# Choosing a fixed step for a cluster relaxation

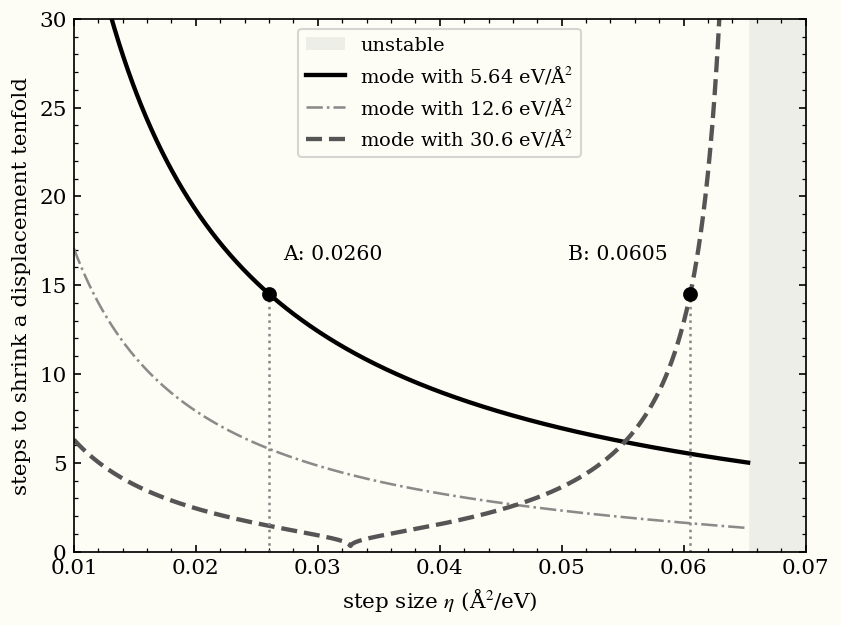

**Exercise**

A four-atom model cluster with a Gupta potential is relaxed by steepest descent, with displacement = $\eta$ × force. Close to the minimum, where the forces are linear, each step multiplies the displacement along a vibrational mode of curvature $k$ by $1-\eta k$. The three curves cover all the vibrational curvatures.

You want one $\eta$ for a series of similar clusters. Their stiffest curvature may be up to 10% higher than the one drawn; the other curvatures stay the same. Choose $\eta$ to minimise the number of steps that guarantees a tenfold reduction in every mode. What does this protection cost for the cluster drawn? Treat step counts as continuous.

**Solution**

For the cluster drawn, the slowest mode sets the cost. The upper envelope of the curves is lowest where the solid and dashed lines cross, at $\eta\approx0.055$ Å²/eV and slightly above 6 steps.

The stiffer cluster needs no new curve. Only the product $\eta k$ matters, so raising $k$ by 10% is equivalent to reading the dashed curve at $1.1\eta$. For $\eta=0.055$, that means reading it at 0.0605, which is point B. Compare its height with the crossing: the cost has more than doubled.

The protected choice therefore makes the solid curve at $\eta$ as high as the dashed curve at $1.1\eta$:

| $\eta$ (Å²/eV) | solid at $\eta$ | dashed at $1.1\eta$ |
|---|---|---|
| 0.050 | about 7 | about 6 |
| 0.052 | about 6.6 | about 8 |

The balance lies between these rows. There the soft mode shrinks without changing sign, while the stiff mode overshoots at every step, so equal magnitudes require

$$1-5.64\,\eta=1.1(30.6)\,\eta-1,$$

$$\eta=\frac{2}{5.64+33.66}\approx0.051\ \text{Å}^2/\text{eV}.$$

**Choose $\eta=0.051$ Å²/eV.** The guarantee is about 7 steps per tenfold reduction. For the cluster drawn, where the solid curve now sets the pace, the protection costs less than one extra step.

Time and hardware: the calculation behind this took 0.07 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
